## Remote bands and the Kane secular equation

The Kane secular equation rests on a truncation: the Hamiltonian is diagonalised among eight band-edge states, and the coupling $\hbar\mathbf{k}\cdot\mathbf{p}/m_0$ to every other band is set to zero. This section restores the coupling to one remote band and finds its first effect on each of the eight states.

### Where the truncation enters

Take a crystal of zincblende symmetry, with an alloy replaced by its average crystal. The band-edge functions are one $s$-like function $S$ and three real $p$-like functions $X, Y, Z$, each with spin up or down. Energies are measured from the $\Gamma_8$ edge, the gap $E_g$ and the spin-orbit splitting $\Delta$ are positive, and the $k$-dependent part of the spin-orbit interaction is omitted. The term $\hbar^2k^2/2m_0$ is common to all states, so write

$$E' = E-\frac{\hbar^2k^2}{2m_0}.$$

For $\mathbf{k}$ along $z$, symmetry leaves one momentum matrix element among these functions, $P=(\hbar/m_0)|\langle S|p_z|Z\rangle|$, and the phase of $S$ is chosen so that the coupling is $+Pk$. In particular, $\langle X|p_z|Y\rangle$ vanishes: the mirror operation that exchanges $x$ and $y$ makes it equal to $\langle Y|p_z|X\rangle$, while $p_z$ is antisymmetric between real functions.

With $R_+=-(X+iY)/\sqrt2$, the spin-orbit interaction in the $p$ states is $(2\Delta/3)(\mathbf{L}\cdot\mathbf{S}-1/2)$, where $\mathbf L$ and $\mathbf S$ are in units of $\hbar$ and the constant puts $\Gamma_8$ at zero. One of the two $4\times4$ blocks contains $S\!\uparrow$, $Z\!\uparrow$, $R_+\!\downarrow$ and $R_+\!\uparrow$. The last state stands alone with $E'=0$; it is the heavy hole. The other three have the matrix

$$H_3=\begin{pmatrix}E_g & Pk & 0\\ Pk & -\Delta/3 & \sqrt2\,\Delta/3\\ 0 & \sqrt2\,\Delta/3 & -2\Delta/3\end{pmatrix}.$$

Its characteristic polynomial gives the Kane equation,

$$F(E')\equiv E'(E'-E_g)(E'+\Delta)-P^2k^2\left(E'+\tfrac{2}{3}\Delta\right)=0 .$$

The mirror operation that exchanges $x$ and $y$ leaves $\mathbf{k}$ unchanged and reverses the spin and orbital angular momentum along $z$. It maps this block onto the other, which therefore has the same energies.

The truncation has a direct consequence for the heavy hole. Since $E'=0$, its energy is $E=+\hbar^2k^2/2m_0$, which rises with $k$. The $\Gamma_8$ edge is then not a maximum of this band.

### Restoring one remote triplet

Add a higher $p$-like triplet $X', Y', Z'$ at energy $E_r>E_g$. In this model its own spin-orbit splitting, its spin-orbit mixing with the valence triplet and its coupling to $S$ are set to zero. For $\mathbf{k}$ along $z$, twofold rotations forbid $\langle Z|p_z|X'\rangle$, $\langle Z|p_z|Y'\rangle$ and $\langle Z|p_z|Z'\rangle$. They allow $\langle X|p_z|Y'\rangle$ and $\langle Y|p_z|X'\rangle$, which the mirror operation makes equal. Define

$$Q=\frac{\hbar}{m_0}\left|\langle X|p_z|Y'\rangle\right| .$$

The function $R_+$ therefore couples with strength $Qk$ to one normalised combination of $X'$ and $Y'$, called $R'$, and $Z$ couples to no remote function. Spin is conserved by this coupling.

**Heavy hole.** The states $R_+\!\uparrow$ and $R'\!\uparrow$ form a $2\times2$ problem, $E'(E'-E_r)=Q^2k^2$. To first order in $Q^2$ the lower root is

$$E'_{hh}=-\frac{Q^2k^2}{E_r}.$$

With $E_Q=2m_0Q^2/\hbar^2$, the energy becomes

$$E_{hh}=-\frac{\hbar^2k^2}{2m_0}\left(\frac{E_Q}{E_r}-1\right).$$

The band curves downward if $E_Q>E_r$, and its hole mass is then $m_0/(E_Q/E_r-1)$.

**The other three bands.** In the order $S\!\uparrow, Z\!\uparrow, R_+\!\downarrow, R'\!\downarrow$ the matrix is

$$H_4=\begin{pmatrix}E_g & Pk & 0 & 0\\ Pk & -\Delta/3 & \sqrt2\,\Delta/3 & 0\\ 0 & \sqrt2\,\Delta/3 & -2\Delta/3 & Qk\\ 0&0&Qk&E_r\end{pmatrix}.$$

Eliminating the remote amplitude with the last row lowers the diagonal element of $R_+\!\downarrow$ by

$$w(E')=\frac{Q^2k^2}{E_r-E'} .$$

The Kane equation is replaced by

$$F(E')+w(E')\,N(E')=0,\qquad N(E')=(E'-E_g)\left(E'+\tfrac{1}{3}\Delta\right)-P^2k^2 .$$

Let $E'_0$ be a simple root of $F$. Expanding to first order in $Q^2$ gives

$$\delta E'=-w(E'_0)\,f,\qquad f=\frac{N(E'_0)}{F'(E'_0)},$$

$$F'(E')=3E'^2+2(\Delta-E_g)E'-E_g\Delta-P^2k^2 .$$

By the Hellmann–Feynman theorem, $f$ is the weight of $R_+\!\downarrow$ in the uncorrected state. To this order, each band with $E'_0<E_r$ is thus lowered by $w(E'_0)$ times its weight of $R_+\!\downarrow$.

Near $k=0$ the light hole has $f=1/3$, so that

$$E'_{lh}=-\left(\frac{2P^2}{3E_g}+\frac{Q^2}{3E_r}\right)k^2 .$$

The ratio of the second term to the first is $E_QE_g/(2E_PE_r)$, with $E_P=2m_0P^2/\hbar^2$. For the conduction band the weight itself starts at order $k^2$,

$$f_c=\frac{2\Delta^2P^2k^2}{9E_g^2(E_g+\Delta)^2},$$

so its shift starts at order $k^4$. This remote triplet leaves the conduction-band mass at the edge unchanged.

### Size in a narrow-gap alloy

Consider a model of Hg$_{1-x}$Cd$_x$Te with $x$ = 0.2 at 77 K. Its parameters are assumed: $E_g$ = 0.1 eV, $\Delta$ = 1 eV, $E_P$ = 18 eV, $E_Q$ = 15 eV and $E_r$ = 5 eV. The results below belong to this model.

The heavy-hole mass is 0.500 $m_0$. Choose the wave number at which the corrected heavy-hole energy lies $k_BT$ = 6.64 meV below the edge:

$$k_T=\left[\frac{2m_0k_BT}{\hbar^2(E_Q/E_r-1)}\right]^{1/2}.$$

This gives $k_T$ = 0.295 nm$^{-1}$. The table compares the first-order shifts with those found by diagonalising the matrices that include the remote state. The heavy-hole row uses the $2\times2$ problem, where the weight is that of $R_+\!\uparrow$.

| Band | $E'_0$ (meV) | Weight $f$ | $\delta E'$, first order (meV) | $\delta E'$, diagonalised (meV) |
|---|---|---|---|---|
| Conduction | 266 | 0.0745 | −0.783 | −0.773 |
| Heavy hole | 0 | 1 | −9.95 | −9.93 |
| Light hole | −147 | 0.294 | −2.84 | −2.83 |
| Split-off | −1020 | 0.632 | −5.22 | −5.23 |

For the heavy hole the correction is 3.00 times the free-electron term and has the opposite sign. It moves the energy $E$ from 3.32 meV above the edge to 6.64 meV below it, and so decides the sign of the curvature.

The conduction-band shift is less than a tenth of the heavy-hole shift. It amounts to 0.47 percent of $E'_0-E_g$. The light-hole shift is 1.9 percent of $E'_0$ at $k_T$, and near $k=0$ the remote contribution is 0.83 percent of the Kane contribution to $E'_{lh}$.

Away from $k=0$ the remote triplet lowers the heavy hole most and the conduction band least, and the conduction-band shift sets in more slowly than the other three. The curves show the shifts $\delta E'$ found by diagonalisation as functions of $k$, with $E_g$ = 0.1 eV, $\Delta$ = 1 eV, $E_P$ = 18 eV, $E_Q$ = 15 eV and $E_r$ = 5 eV held fixed. The vertical line marks $k_T$, the wave number of the table.

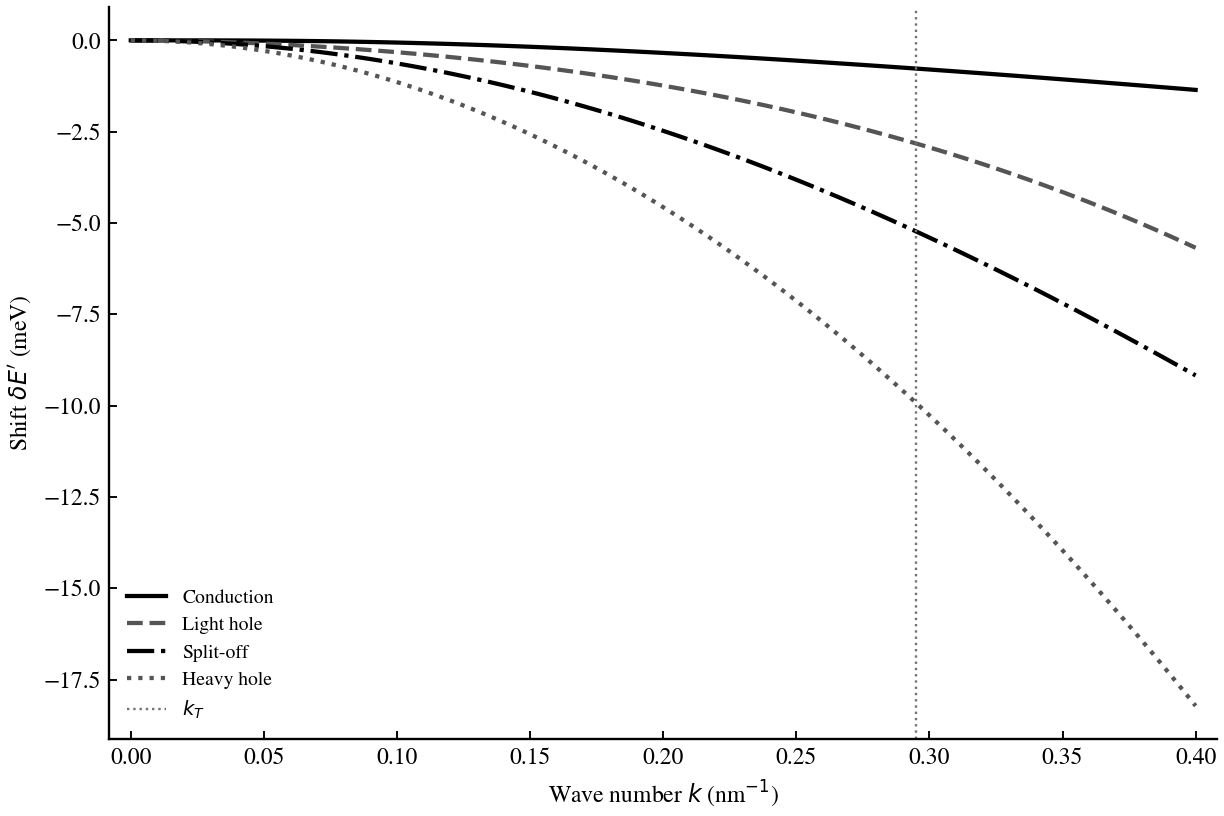

The two light bands owe their dispersion to $P$ acting across the small gap $E_g$, whereas the heavy hole has no partner among the eight states. Within this model, the Kane equation therefore gives the conduction and light-hole energies at $k_T$ with the small shifts listed, but the heavy-hole dispersion requires the remote triplet already at order $k^2$.